Dear colleague,

The first calculation below is wrong. It turns the spin-orbit gap of a low-spin d⁵ ion, such as Ir⁴⁺ in Sr₂IrO₄, into a coupling constant that is too large. I shall follow it to its answer, show you how to detect the error, and then repair it.

Take a d shell in a regular octahedral field, with the nuclei fixed so that no vibronic coupling enters. Angular momenta are in units of ħ. Each electron has the Hamiltonian

H = ΔQ + ζ l·s,

where Q projects on the eg orbitals, P = 1 − Q projects on t2g, Δ = 10Dq > 0 and ζ > 0. The orbitals are pure d functions with a common radial part, so one ζ serves the whole shell. Electron repulsion is left out, except where it singles out the ³T1g term of t2g⁴.

Write |m⟩ for the l = 2 states along a fourfold axis, with Condon–Shortley phases. The t2g orbitals are

a₊ = |−1⟩,  a₀ = (|2⟩ − |−2⟩)/√2,  a₋ = −|1⟩,

and the eg orbitals are

u = |0⟩,  v = (|2⟩ + |−2⟩)/√2.

THE WRONG ATTEMPT

Line 1. Use l_z|m⟩ = m|m⟩ and l±|m⟩ = √[6 − m(m ± 1)] |m ± 1⟩. Among a₊, a₀, a₋ the matrix of l_z is diagonal with entries −1, 0, 1, and ⟨a₊|l₊|a₀⟩ = ⟨a₀|l₊|a₋⟩ = −√2. These are the matrices of a p shell with the sign reversed, which is the T-P isomorphism:

P l P = −l_eff, with l_eff = 1.

Within the pair u, v every element of l vanishes: Q l Q = 0.

Line 2. The orbital momentum is thus −l_eff in t2g and zero in eg, so H falls into two independent parts: −ζ l_eff·s for t2g and the constant Δ for eg.

Line 3. With j = l_eff + s we have l_eff·s = [j(j + 1) − 11/4]/2. For d¹ this puts a j = 3/2 quartet at −ζ/2 and a j = 1/2 doublet at +ζ.

Line 4. The full t2g shell has zero spin-orbit energy, so a hole has the opposite coupling, +ζ l_eff·s. Low-spin d⁵ is therefore inverted, with J = 1/2 at −ζ and J = 3/2 at +ζ/2. In the ³T1g term of t2g⁴, two holes form S = 1 and L_eff = 1. Each spin acts within the term as S/2, giving (ζ/2) L_eff·S. In the LS limit, where ζ is small beside the term separations, J = 0, 1, 2 then lie at 0, ζ/2, 3ζ/2, counted from the lowest.

Line 5. Your d⁵ gap G, from the doublet to the quartet, therefore gives the coupling constant whatever the ligand field:

G = 3ζ/2,  ζ = 2G/3.  (wrong)

THE SYMPTOM

This answer does not contain Δ, so it should survive when the field is switched off. But at Δ = 0 we have a free d electron. Its operator l·s has the eigenvalue −3/2 four times and +1 six times, so the gap is 5ζ/2. The attempt gives four states at −ζ/2, four at zero and two at ζ: three levels where there must be two.

A strong field does not remove the inconsistency. The sum of the squares of the ten one-electron energies must equal Tr H². The cross term in this trace vanishes because Q l Q = 0, and the free-ion eigenvalues give Tr (l·s)² = 4 × 9/4 + 6 = 15. Hence

Tr H² = 4Δ² + 15ζ².

The levels of the attempt give 4Δ² + 4(ζ/2)² + 2ζ² = 4Δ² + 3ζ². An amount 12ζ² is missing at every Δ.

THE FAULTY LINE

It is Line 2. Line 1 fixes the diagonal blocks P l P and Q l Q, but says nothing about Q l P. That block is not zero:

l_z a₀ = 2v,  l₊ a₊ = √6 u.

The orbital momentum carries t2g states into eg. Line 2 treated a projection as if it were the whole operator, and so discarded the t2g-eg mixing.

THE MENDED DERIVATION

Keep the states of Line 3 as a basis. Those with positive projection of j are

A = a₊↑  (j = 3/2, projection 3/2),
B = √(2/3) a₀↑ + √(1/3) a₊↓  (j = 3/2, projection 1/2),
C = √(1/3) a₀↑ − √(2/3) a₊↓  (j = 1/2, projection 1/2).

Apply the full operator l·s = l_z s_z + (l₊s₋ + l₋s₊)/2:

l·s A = −A/2 + √(3/2) u↓,  l·s u↓ = √(3/2) A,
l·s B = −B/2 + √(3/2) v↑,  l·s v↑ = √(3/2) B,
l·s C = C.

Time reversal supplies the other five states. The doublet does not mix and stays at ζ. Each quartet state mixes with one eg state, through a 2 × 2 block with diagonal elements −ζ/2 and Δ and off-diagonal element √(3/2) ζ. The eight off-diagonal elements contribute 8 × 3ζ²/2 = 12ζ² to Tr H², the missing amount.

The secular equation of each block is

(E + ζ/2)(E − Δ) = 3ζ²/2,

with the fourfold roots

E± = Δ/2 − ζ/4 ± R/2,  R = √(Δ² + Δζ + 25ζ²/4).

At E = ζ the left side minus the right side is −3ζΔ/2, which is negative, so E₋ < ζ < E₊. Five electrons therefore fill the lower quartet and put one electron in the doublet. Moving an electron from that quartet to the doublet costs

G = ζ − E₋ = 5ζ/4 − Δ/2 + R/2.

At Δ = 0 this is 5ζ/2, as the free ion requires. For small ζ/Δ it expands to

G = 3ζ/2 + 3ζ²/(2Δ) − 3ζ³/(4Δ²) + …

The levels of Lines 3 and 4 are thus those of the limit Δ → ∞, in which the mixing disappears. At finite Δ the eg states push the quartet down and widen the gap.

To get ζ from your gap, put E = ζ − G into the secular equation. The terms in ζ² cancel, leaving

ζ = 2G(G + Δ)/(5G + 3Δ).

The value from Line 5 exceeds this by the factor

(2G/3)/ζ = 1 + 2G/[3(G + Δ)].

The mixing also changes the ground state. Its energy is 4E₋ + ζ, and the Hellmann–Feynman theorem gives the sum over the five electrons as the derivative with respect to ζ:

⟨Σ l·s⟩ = −(Δ + 25ζ/2)/R = −1 − 12ζ/Δ + …

The attempt gives −1. The derivative of E₋ with respect to Δ likewise gives the eg weight of each lower quartet state:

w = [1 − (Δ + ζ/2)/R]/2.

THE SIZE OF THE ERROR

As a model of the Ir⁴⁺ site in Sr₂IrO₄, take five electrons in this Hamiltonian with the assumed values ζ = 0.4 eV and Δ = 3 eV. The following numbers belong to the model, not to the compound.

The attempt predicts a gap of 0.600 eV, and the mended formula gives 0.673 eV. The attempt is short by 73 meV, or 11 % of the mended gap. The leading correction 3ζ²/(2Δ) estimates this shortfall as 80 meV. Read backwards, the mended gap inserted in Line 5 returns ζ = 0.449 eV, which is 12 % too high.

The mended gap lies above the attempt's constant 3ζ/2 at every finite field, as you can see where both are plotted against Δ with ζ held at 0.4 eV. It starts from the free-ion value 5ζ/2 = 1 eV and falls towards 0.600 eV, which it reaches only as Δ → ∞. At the marked field, Δ = 3 eV, the distance between the two curves is the shortfall of 73 meV.

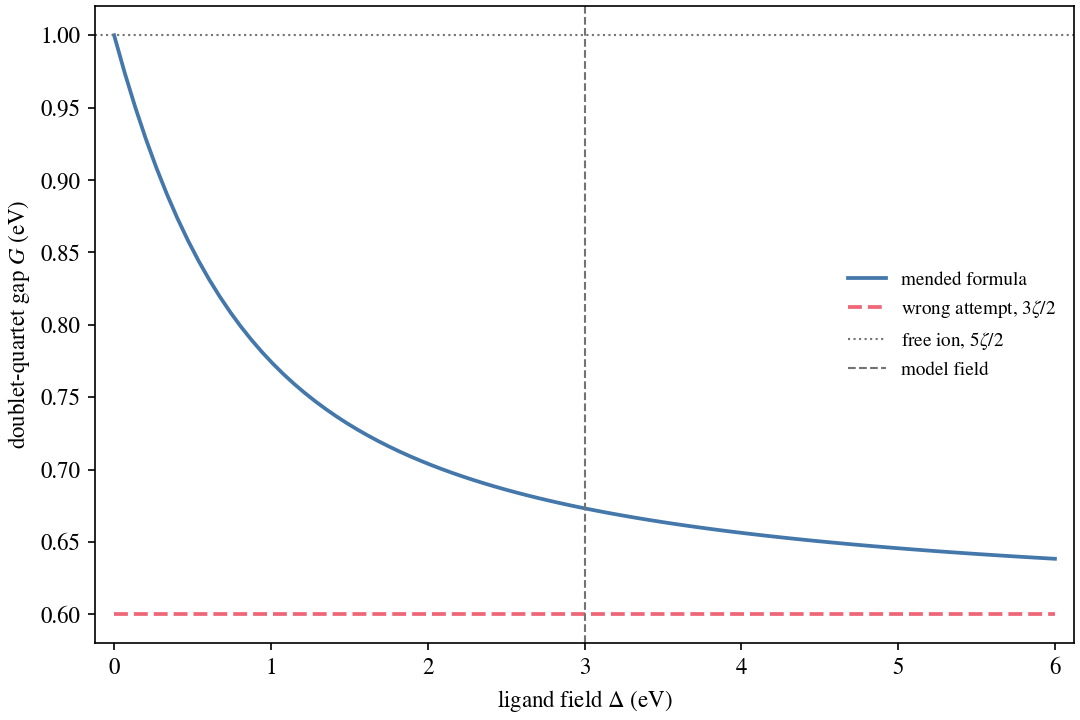

The ground state is affected more strongly. The eg weight is w = 2.2 %, yet ⟨Σ l·s⟩ becomes −2.39, more than twice the attempt's value in magnitude. The reason is that the off-diagonal part of l·s samples the eg amplitude, which is of first order in ζ/Δ, while the weight is of second order.

Finally, keep ζ fixed and add two further assumed fields, one weaker and one stronger:

Δ = 2 eV:  G = 0.704 eV,  2G/3 = 0.469 eV
Δ = 3 eV:  G = 0.673 eV,  2G/3 = 0.449 eV
Δ = 4 eV:  G = 0.656 eV,  2G/3 = 0.438 eV

If you analysed these three model spectra with Line 5, you would report a coupling constant that falls as the ligand field grows. The formula ζ = 2G(G + Δ)/(5G + 3Δ) returns 0.4 eV for all three.

With best regards